# Reading diffusivity and solidus slope from remelting temperatures

Dear colleague,

Your aged joints hold three unknowns: the parent melting point $T_p$, the solidus slope $m$ and the diffusivity $D$. Remelting temperatures alone give $T_p$ and one combination of $m$ and $D$. One composition reading at the joint centre separates the two.

**Data.** Identical joints, each a thin Sn layer dissolved in thick Cu, are aged at 700 °C for a time $t$ and then heated until melting starts, at $T_r$. All readings here are made for the exercise and rounded as data are, so the results describe this model joint.

| $t$ (h) | $T_r$ (K) |
|---|---|
| 1 | 1286 |
| 2 | 1305 |
| 4 | 1320 |
| 9 | 1335 |
| 16 | 1340 |

The $T_r$ errors are independent, with standard deviation $\sigma_T$ = 2 K. The Sn amount per joint area is $M$ = 0.060 ± 0.001 mol/m². After $t_0$ = 4 h the Sn concentration at the centre is $C_0$ = 1400 ± 50 mol/m³. These two errors are independent of each other and of those in $T_r$. Times count as exact.

**Model.** I take all the Sn to start in the plane $x=0$ at $t=0$ and to spread with constant $D$ into Cu that is unbounded on both sides. Then

$$C(x,t)=\frac{M}{\sqrt{4\pi Dt}}\,e^{-x^2/4Dt},$$

which satisfies $\partial_t C=D\,\partial_x^2C$ and integrates over $x$ to $M$. The solidus is linear, $T=T_p-mC$ with $m>0$, where $C$ is amount per volume. I also take the final heating to be too quick to alter the profile. The centre has the highest $C$, hence the lowest solidus, and melts first:

$$T_r(t)=T_p-\frac{mM}{\sqrt{4\pi Dt}}.$$

With $u=\sqrt{t_0/t}$ this is a straight line,

$$T_r=T_p-\Theta u,\qquad \Theta=\frac{mM}{\sqrt{4\pi Dt_0}}=mC_0 .$$

Multiplying $m$ by any factor and $D$ by its square leaves the line unchanged. That is why the composition reading is needed.

**Fitting the line.** Let bars denote means over the $n=5$ readings, and let $S=\sum_i(u_i-\bar u)^2$. Setting the derivatives of $\sum_i(T_i-T_p+\Theta u_i)^2$ with respect to $T_p$ and $\Theta$ to zero gives

$$\Theta=-\frac{1}{S}\sum_i(u_i-\bar u)T_i,\qquad T_p=\bar T+\Theta\bar u .$$

Both are linear in the readings, so their errors follow directly. Since $\sum_i(u_i-\bar u)=0$, the errors of $\bar T$ and $\Theta$ are uncorrelated, and

$$\sigma_\Theta^2=\frac{\sigma_T^2}{S},\qquad \sigma_{T_p}^2=\sigma_T^2\left(\frac1n+\frac{\bar u^2}{S}\right).$$

Your data give $\Theta$ = 36.6 ± 1.7 K and $T_p$ = 1358.0 ± 2.0 K. The sum of squared residuals divided by $\sigma_T^2$ is 1.7, below its expected value $n-2=3$.

The remelting temperature $T_r$ is plotted against $u=\sqrt{t_0/t}$ for the joints aged at 700 °C, with $t_0$ fixed at 4 h. The readings scatter closely about the fitted line, whose downward slope is $\Theta$. The line reaches $T_p$ only at $u=0$, the limit of endless ageing, so $T_p$ is an extrapolation beyond the longest-aged joint at $u$ = 0.5.

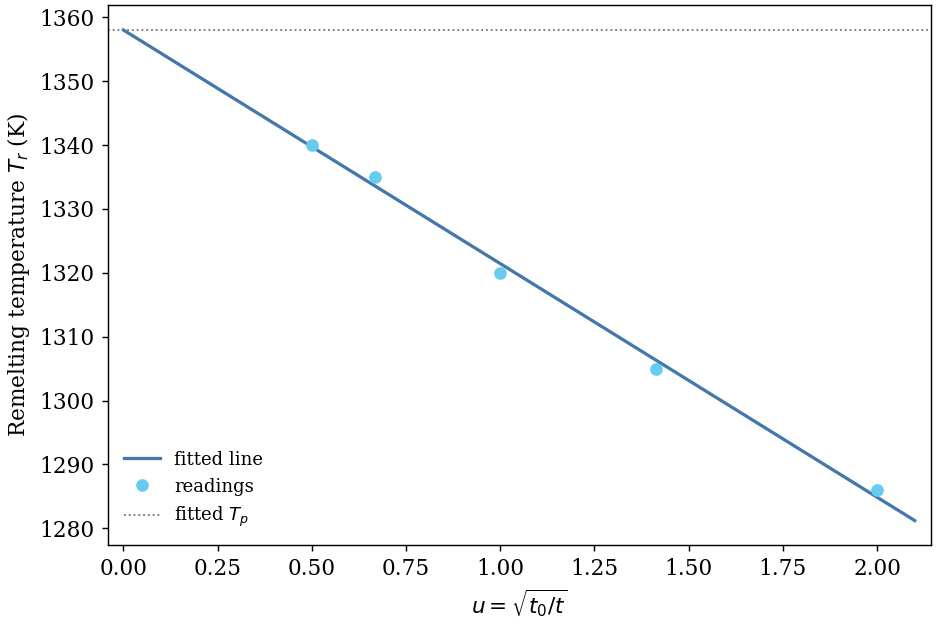

**Separating slope and diffusivity.** From $\Theta=mC_0$ and $C_0=M/\sqrt{4\pi Dt_0}$,

$$m=\frac{\Theta}{C_0},\qquad D=\frac{M^2}{4\pi t_0C_0^2}.$$

Taking logarithms and differentiating gives, to first order,

$$\frac{\delta m}{m}=\frac{\delta\Theta}{\Theta}-\frac{\delta C_0}{C_0},\qquad \frac{\delta D}{D}=2\frac{\delta M}{M}-2\frac{\delta C_0}{C_0}.$$

With independent errors in $\Theta$, $C_0$ and $M$,

$$\left(\frac{\sigma_m}{m}\right)^2=\left(\frac{\sigma_\Theta}{\Theta}\right)^2+\left(\frac{\sigma_C}{C_0}\right)^2,\qquad \left(\frac{\sigma_D}{D}\right)^2=4\left(\frac{\sigma_M}{M}\right)^2+4\left(\frac{\sigma_C}{C_0}\right)^2 .$$

The results are:

- $m$ = 0.0261 ± 0.0015 K m³/mol
- $D$ = 1.02 × 10⁻¹⁴ m²/s, with a relative standard error of 7.9 %

The slope does not depend on $M$, so an error in the plated amount leaves it untouched.

**Using the result.** Suppose you want the remelting temperature of the same joint to come within $\Delta$ = 10 K of $T_p$. The required ageing time is

$$t_\Delta=\frac{m^2M^2}{4\pi D\Delta^2}=t_0\left(\frac{\Theta}{\Delta}\right)^2,$$

which is 54 h. Its relative standard error is $2\sigma_\Theta/\Theta$, or 9.0 %.

Please do not combine the errors of $m$, $M$ and $D$ here as if they were independent: that would give 14 %. An error in $C_0$ shifts $m$ and $\sqrt D$ by the same factor, and an error in $M$ shifts $M$ and $\sqrt D$ by the same factor, so both cancel in $t_\Delta$. To sharpen this prediction, reduce $\sigma_T$ or spread the ageing times to enlarge $S$. To sharpen $D$, improve $C_0$ and $M$.